# Case (c) curves of a ²P atom with a closed-shell partner: Ga(²P) + Zn(¹S)

A gallium atom in a ²P state brings three orbital and two spin orientations to an encounter with a zinc atom in a ¹S state. The pair therefore has six electronic states. Two effects split them: the interaction with zinc, which depends on the orientation of the gallium orbital, and the spin-orbit coupling inside gallium. This tutorial derives the potential curves that result when both act together, starting from the two spin-free curves $V_\Sigma(R)$ and $V_\Pi(R)$ and the two atomic levels $E(3/2)$ and $E(1/2)$.

## 1. Premises and conventions

The derivation uses the following premises.

1. The nuclei are fixed at a distance $R$. The $z$ axis runs along the line that joins them.
2. The electronic states are restricted to the six products of Ga(²P) with Zn(¹S). Gallium has orbital quantum number $L=1$ and spin $S=1/2$. Zinc contributes neither orbital angular momentum nor spin.
3. The interaction between the atoms is described by an effective operator $\hat V(R)$ in this six-state space. It does not act on spin. States outside the space enter through the values of its matrix elements.
4. The spin-orbit operator is that of the free gallium atom, $\hat H_{\rm so}=A\,\mathbf L\cdot\mathbf S$, with angular momenta in units of $\hbar$ and with $A$ independent of $R$.
5. The level order is $E(3/2)>E(1/2)$, so that $\Delta=E(3/2)-E(1/2)$ is positive.

The total operator is

$$\hat H=\hat V(R)+\hat H_{\rm so}.$$

Energies are counted from the separated atoms with spin-orbit coupling switched off. Hence $V_\Sigma$ and $V_\Pi$ tend to zero as $R\to\infty$.

A product state is written $|M_L,M_S\rangle$, where $M_L=1,0,-1$ and $M_S=\pm1/2$ are the projections on the $z$ axis. The projection of $\mathbf J=\mathbf L+\mathbf S$ is $M_J=M_L+M_S$, and $\Omega=|M_J|$. In case (a) the states are labelled by $|M_L|$, with $\Sigma$ for 0 and $\Pi$ for 1, together with $\Omega$. In case (c), $\Omega$ is the label that remains good. At large $R$ the atomic quantum number $J$ can be added to it.

## 2. The two operators separately

**The interaction.** Rotating the electrons about the $z$ axis leaves the pair of nuclei unchanged. The spin-free operator $\hat V$ therefore commutes with $L_z$ and cannot connect different values of $M_L$. A reflection in a plane containing the axis also leaves the nuclei unchanged, and it exchanges $M_L=1$ with $M_L=-1$. These two orientations therefore have equal energies:

$$\hat V|0,M_S\rangle=V_\Sigma|0,M_S\rangle,\qquad \hat V|\pm1,M_S\rangle=V_\Pi|\pm1,M_S\rangle .$$

It is convenient to name the difference

$$D(R)=V_\Sigma(R)-V_\Pi(R).$$

It measures how strongly zinc distinguishes between the orientations of the gallium orbital.

**The spin-orbit coupling.** Squaring $\mathbf J=\mathbf L+\mathbf S$ gives

$$\mathbf L\cdot\mathbf S=\tfrac12\left(\mathbf J^2-\mathbf L^2-\mathbf S^2\right).$$

For $L=1$ and $S=1/2$, the possible values of $J$ are 3/2 and 1/2. With $\mathbf J^2=J(J+1)$, and likewise for $\mathbf L^2$ and $\mathbf S^2$, the product $\mathbf L\cdot\mathbf S$ equals $1/2$ for $J=3/2$ and $-1$ for $J=1/2$. Thus

$$E(3/2)=\frac A2,\qquad E(1/2)=-A,\qquad \Delta=\frac{3A}{2}.$$

Expressed through the splitting, the levels are

$$E(3/2)=\frac{\Delta}{3},\qquad E(1/2)=-\frac{2\Delta}{3}.$$

The upper level has four states and the lower level has two, so the mean over all six is zero, as the choice of energy origin requires.

**What the operators share.** The interaction is diagonal in $M_L$ and $M_S$, while the spin-orbit coupling is diagonal in $J$ and $M_J$. Both commute with $J_z$. The six-state problem therefore separates into blocks of fixed $M_J$:

- $M_J=3/2$ contains one state, $|1,+\tfrac12\rangle$.
- $M_J=1/2$ contains two states, $|0,+\tfrac12\rangle$ and $|1,-\tfrac12\rangle$.
- The negative values of $M_J$ give mirror images of these blocks.

A reflection that acts on both orbital and spin variables commutes with $\hat H$ and reverses $M_J$. The mirror blocks therefore have the same eigenvalues, and each curve found below is doubly degenerate. It suffices to treat positive $M_J$.

## 3. States of definite J

The state with the largest projection is a single product:

$$|J=\tfrac32,M_J=\tfrac32\rangle=|1,+\tfrac12\rangle .$$

The lowering operator is $J_-=L_-+S_-$. Its action on a state of angular momentum $j$ and projection $m$ is

$$J_-|j,m\rangle=\sqrt{j(j+1)-m(m-1)}\;|j,m-1\rangle,$$

with the same rule for $L_-$ and $S_-$. On the left-hand side of the product formula the factor is $\sqrt3$. On the right-hand side, $L_-$ gives $\sqrt2$ and $S_-$ gives 1. Dividing by $\sqrt3$ yields

$$|\tfrac32,\tfrac12\rangle=\sqrt{\tfrac23}\,|0,+\tfrac12\rangle+\sqrt{\tfrac13}\,|1,-\tfrac12\rangle .$$

The state with $J=1/2$ and the same $M_J$ must be orthogonal to this one. Orthogonality and normalisation fix it up to a phase. With the Condon–Shortley convention and the order $L$, then $S$, the coefficient of $|1,-\tfrac12\rangle$ is positive:

$$|\tfrac12,\tfrac12\rangle=-\sqrt{\tfrac13}\,|0,+\tfrac12\rangle+\sqrt{\tfrac23}\,|1,-\tfrac12\rangle .$$

The squares of the coefficients have a direct reading. The $J=3/2$ state with $\Omega=1/2$ is two thirds $\Sigma$ and one third $\Pi$. The $J=1/2$ state is one third $\Sigma$ and two thirds $\Pi$.

## 4. The curve with Ω = 3/2

The block has one state, so its diagonal element is its eigenvalue. The state has $M_L=1$ and $J=3/2$, and both operators act on it as numbers:

$$\boxed{W_{3/2}(R)=V_\Pi(R)+E(3/2)}$$

The atomic energy $E(3/2)$ belongs in this formula because all curves must share one energy origin.

## 5. The two curves with Ω = 1/2

In the basis $|\tfrac32,\tfrac12\rangle$, $|\tfrac12,\tfrac12\rangle$ the spin-orbit coupling is diagonal. The matrix elements of $\hat V$ follow from the expansions in Section 3. Since $\hat V$ is diagonal in the product states, each element is a sum of two terms:

$$\langle\tfrac32|\hat V|\tfrac32\rangle=\tfrac23V_\Sigma+\tfrac13V_\Pi,$$

$$\langle\tfrac12|\hat V|\tfrac12\rangle=\tfrac13V_\Sigma+\tfrac23V_\Pi,$$

$$\langle\tfrac32|\hat V|\tfrac12\rangle=-\tfrac{\sqrt2}{3}V_\Sigma+\tfrac{\sqrt2}{3}V_\Pi=-\tfrac{\sqrt2}{3}D .$$

Here the shared projection $M_J=1/2$ has been left out of the labels. Adding the atomic energies gives

$$\boxed{\mathbf H_{1/2}=\begin{pmatrix}\dfrac{2V_\Sigma+V_\Pi}{3}+E(3/2)&-\dfrac{\sqrt2}{3}D\\ -\dfrac{\sqrt2}{3}D&\dfrac{V_\Sigma+2V_\Pi}{3}+E(1/2)\end{pmatrix}}$$

Reversing the sign of one basis state reverses the sign of the coupling. The eigenvalues contain the square of the coupling and do not change.

For a real symmetric matrix with diagonal elements $a$, $d$ and coupling $b$, the eigenvalues are

$$\frac{a+d}{2}\pm\frac12\sqrt{(a-d)^2+4b^2}.$$

Here the difference of the diagonal elements is $a-d=\Delta+D/3$, and $4b^2=8D^2/9$. The expression under the root becomes

$$\left(\Delta+\frac D3\right)^2+\frac{8D^2}{9}=\Delta^2+\frac23\Delta D+D^2 .$$

The sum of the atomic energies is $E(3/2)+E(1/2)=-\Delta/3$. The two curves are therefore

$$\boxed{W_\pm=\frac{V_\Sigma+V_\Pi}{2}-\frac{\Delta}{6}\pm\frac G2,\qquad G=\sqrt{\Delta^2+\tfrac23\Delta D+D^2}}$$

The gap $G$ between them is symmetric under exchange of $\Delta$ and $D$. Completing the square the other way gives

$$G^2=\left(D+\frac\Delta3\right)^2+\frac{8\Delta^2}{9}.$$

The gap thus cannot fall below $2\sqrt2\,\Delta/3$, a value it takes where $D=-\Delta/3$. The two curves with $\Omega=1/2$ do not cross.

The curve with $\Omega=3/2$ lies in a different block, and it can cross $W_+$. Subtraction gives

$$W_+-W_{3/2}=\tfrac12\left(G-\Delta+D\right).$$

To find the sign, compare $G^2$ with $(\Delta-D)^2$. Their difference is $8\Delta D/3$. For $D>0$, $G$ exceeds $|\Delta-D|$, and $W_+$ lies above $W_{3/2}$. For $D<0$, $G$ is smaller than $\Delta-D$, and $W_+$ lies below. The curves meet where $D=0$.

## 6. The limits of weak and strong interaction

**Weak interaction, $|D|\ll\Delta$.** Expanding the root to second order in $D$ gives

$$G=\Delta+\frac D3+\frac{4D^2}{9\Delta}+\dots$$

and hence

$$W_+=\frac{2V_\Sigma+V_\Pi}{3}+E(3/2)+\frac{2D^2}{9\Delta}+\dots$$

$$W_-=\frac{V_\Sigma+2V_\Pi}{3}+E(1/2)-\frac{2D^2}{9\Delta}+\dots$$

To first order, each curve is the atomic level plus the average of $\hat V$ over the orbital composition of that level. The second-order terms push the curves apart.

**Strong interaction, $|D|\gg\Delta$.** The product basis $|0,+\tfrac12\rangle$, $|1,-\tfrac12\rangle$ is now the convenient one. Inverting the expansions of Section 3 gives the product states in terms of the $J$ states:

$$|0,+\tfrac12\rangle=\sqrt{\tfrac23}|\tfrac32\rangle-\sqrt{\tfrac13}|\tfrac12\rangle,\qquad |1,-\tfrac12\rangle=\sqrt{\tfrac13}|\tfrac32\rangle+\sqrt{\tfrac23}|\tfrac12\rangle .$$

In this basis $\hat V$ is diagonal, and the atomic energies provide the coupling:

$$\mathbf H'_{1/2}=\begin{pmatrix}V_\Sigma&\dfrac{\sqrt2}{3}\Delta\\ \dfrac{\sqrt2}{3}\Delta&V_\Pi-\dfrac\Delta3\end{pmatrix}.$$

When $|D|$ is large, the coupling shifts the levels by terms of order $\Delta^2/D$. The curves approach $V_\Sigma$ and $V_\Pi-\Delta/3$. Together with $W_{3/2}=V_\Pi+\Delta/3$, they form the case (a) pattern: one ²Σ curve without first-order splitting, and a ²Π pair split by $2\Delta/3$, which equals $A$.

## 7. Where the recoupling occurs

A criterion for the change from one pattern to the other follows from the composition of the eigenstates. Let $w_{3/2}$ be the weight of $|\tfrac32,\tfrac12\rangle$ in the upper state $W_+$, and let $w_\Sigma$ be the weight of $|0,+\tfrac12\rangle$ in the same state.

In the two-state block, with projectors $P_{3/2}$ and $P_\Sigma$ on these two basis states, the operator can be written

$$\hat H=\overline W+\frac\Delta2\left(2P_{3/2}-1\right)+\frac D2\left(2P_\Sigma-1\right),$$

where $\overline W$ is the mean of $W_+$ and $W_-$. The Hellmann–Feynman theorem applies to a normalised, nondegenerate eigenstate, and $G>0$ ensures that the state is nondegenerate. Differentiate $W_+-\overline W=G/2$ with respect to $\Delta$ at fixed $D$. The operator side gives $w_{3/2}-\tfrac12$. The same step with respect to $D$ gives $w_\Sigma-\tfrac12$. The results are

$$w_{3/2}=\frac12+\frac{\Delta+D/3}{2G},\qquad w_\Sigma=\frac12+\frac{D+\Delta/3}{2G}.$$

For $D>0$, the upper state becomes $\Sigma$ in the strong-interaction limit. The two descriptions are compared through

$$w_{3/2}-w_\Sigma=\frac{\Delta-D}{3G}.$$

For $D<0$, the upper state becomes $\Pi$ in that limit. The weight to compare with is then $w_\Pi=1-w_\Sigma$:

$$w_{3/2}-w_\Pi=\frac{2(\Delta-|D|)}{3G}.$$

Both differences change sign at the same condition:

$$\boxed{|V_\Sigma-V_\Pi|=\Delta}$$

For $|D|<\Delta$ the eigenstate resembles the atomic $J$ state more closely. For $|D|>\Delta$ it resembles the case (a) state more closely. The lower state gives the same criterion, because in a two-state space its weights are the complements of those of the upper state.

At the crossover the common weight is $\tfrac12+1/\sqrt6$, or 0.908, for $D=\Delta$. It is $\tfrac12+1/(2\sqrt3)$, or 0.789, for $D=-\Delta$. The change is gradual, since $w_{3/2}$ and $w_\Sigma$ are continuous functions of $D/\Delta$.

## 8. The long-range form

Now let the atoms be so far apart that electron exchange can be left out, and let retardation be left out as well. Both atoms are neutral, and the ¹S atom has no permanent multipole moments. The first-order electrostatic energy then vanishes. The dipole–dipole operator varies as $R^{-3}$, and its second-order energy varies as $R^{-6}$. The leading spin-free curves have the form

$$V_\Sigma=-\frac{C_\Sigma}{R^6},\qquad V_\Pi=-\frac{C_\Pi}{R^6}.$$

The difference $D$ tends to zero with increasing $R$, while $\Delta$ stays fixed. The weak-interaction limit therefore applies, and each curve acquires its own coefficient:

| Atomic level of Ga | Ω | Coefficient of $-R^{-6}$ |
|---|---|---|
| $J=3/2$ | 3/2 | $C_\Pi$ |
| $J=3/2$ | 1/2 | $(2C_\Sigma+C_\Pi)/3$ |
| $J=1/2$ | 1/2 | $(C_\Sigma+2C_\Pi)/3$ |

The mean of the first two coefficients equals the third. The average attraction is thus the same for both atomic levels, and for $J=3/2$ the orientation of $\mathbf J$ splits it. With these leading forms, the second-order terms $\pm2D^2/(9\Delta)$ vary as $R^{-12}$.

## 9. Numerical illustration: a model of Ga + Zn

The model combines an exponential repulsion with the long-range attraction:

$$V_\Lambda(R)=B_\Lambda e^{-\kappa R}-\frac{C_\Lambda}{R^6},\qquad \Lambda=\Sigma,\Pi .$$

All its parameters are assumed: $\Delta$ = 0.1 eV, $\kappa$ = 2.5 Å⁻¹, $B_\Sigma$ = 1500 eV, $B_\Pi$ = 350 eV, $C_\Sigma$ = 200 eV Å⁶ and $C_\Pi$ = 160 eV Å⁶. The results below belong to this model.

**One distance in full.** At $R$ = 4 Å the spin-free curves give $V_\Sigma$ = 19.3 meV and $V_\Pi$ = −23.2 meV. Their difference is $D$ = 42.4 meV, which is smaller than $\Delta$. The gap formula gives $G$ = 121 meV. Inserting these values into the boxed results yields

- $W_+$ = 41.9 meV,
- $W_{3/2}$ = 10.2 meV,
- $W_-$ = −79.1 meV.

**Three distances compared.** Repeating the calculation gives the following table, with energies in meV.

| $R$ (Å) | $D$ | $W_+$ | $W_{3/2}$ | $W_-$ | $w_{3/2}$ | $w_\Sigma$ |
|---|---|---|---|---|---|---|
| 3 | 581 | 559 | 7.43 | −62.8 | 0.736 | 0.994 |
| 4 | 42.4 | 41.9 | 10.2 | −79.1 | 0.972 | 0.813 |
| 6 | −0.506 | 29.7 | 30.0 | −70.2 | 1.00 | 0.664 |

At the shortest distance $D$ exceeds $\Delta$, and the upper state is closer to $\Sigma$ than to $J=3/2$. At the middle distance the order of the weights is reversed. At the largest distance $D$ is negative, because $C_\Sigma>C_\Pi$ and the repulsion has decayed further than the attraction. The weight to compare with $w_{3/2}$ is then $1-w_\Sigma$, and it is the smaller of the two.

**The crossover.** Solving $D(R)=\Delta$ between the first two distances gives $R$ = 3.68 Å. This is where the model pair recouples from case (c) to case (a) as the atoms approach. Solving $D(R)=0$ between the last two distances gives $R$ = 5.38 Å, where $W_+$ and $W_{3/2}$ cross.

$R$ is varied in the plot of the three curves $W_+$, $W_{3/2}$ and $W_-$ and the two spin-free curves, with $\Delta$ = 0.1 eV and the other model parameters fixed at the values above. At large $R$, $W_+$ and $W_{3/2}$ run together, well above $W_-$. Towards short distances, past the marked crossover, $W_+$ approaches $V_\Sigma$, while $W_{3/2}$ and $W_-$ lie on either side of $V_\Pi$.

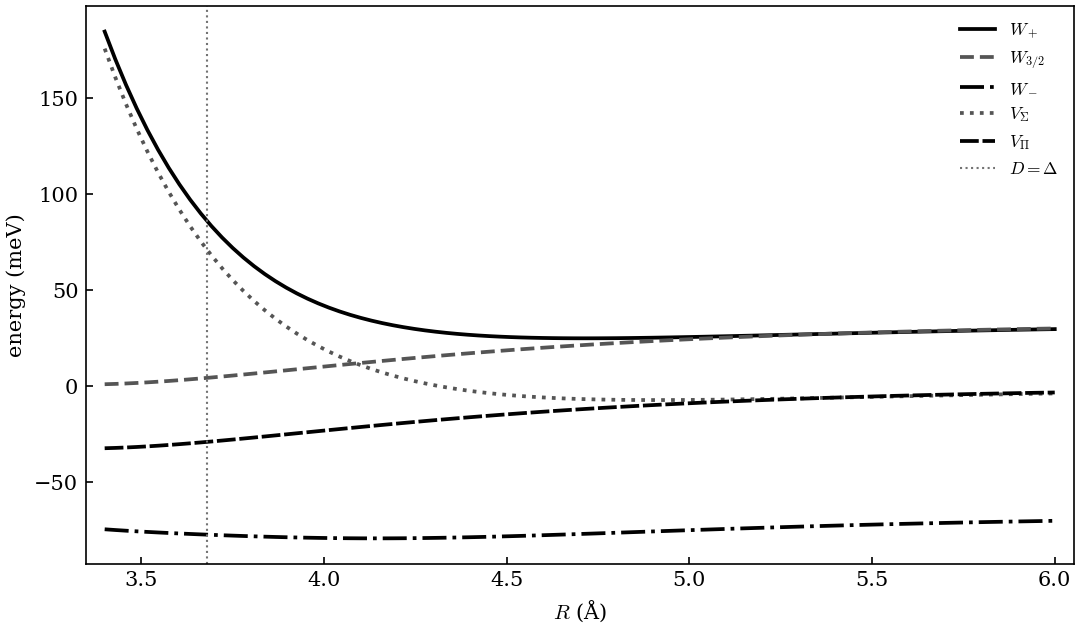

**The long-range coefficients.** The table in Section 8 gives 160 eV Å⁶ for $J=3/2$, $\Omega=3/2$. It gives 187 eV Å⁶ for $J=3/2$, $\Omega=1/2$, and 173 eV Å⁶ for $J=1/2$, $\Omega=1/2$.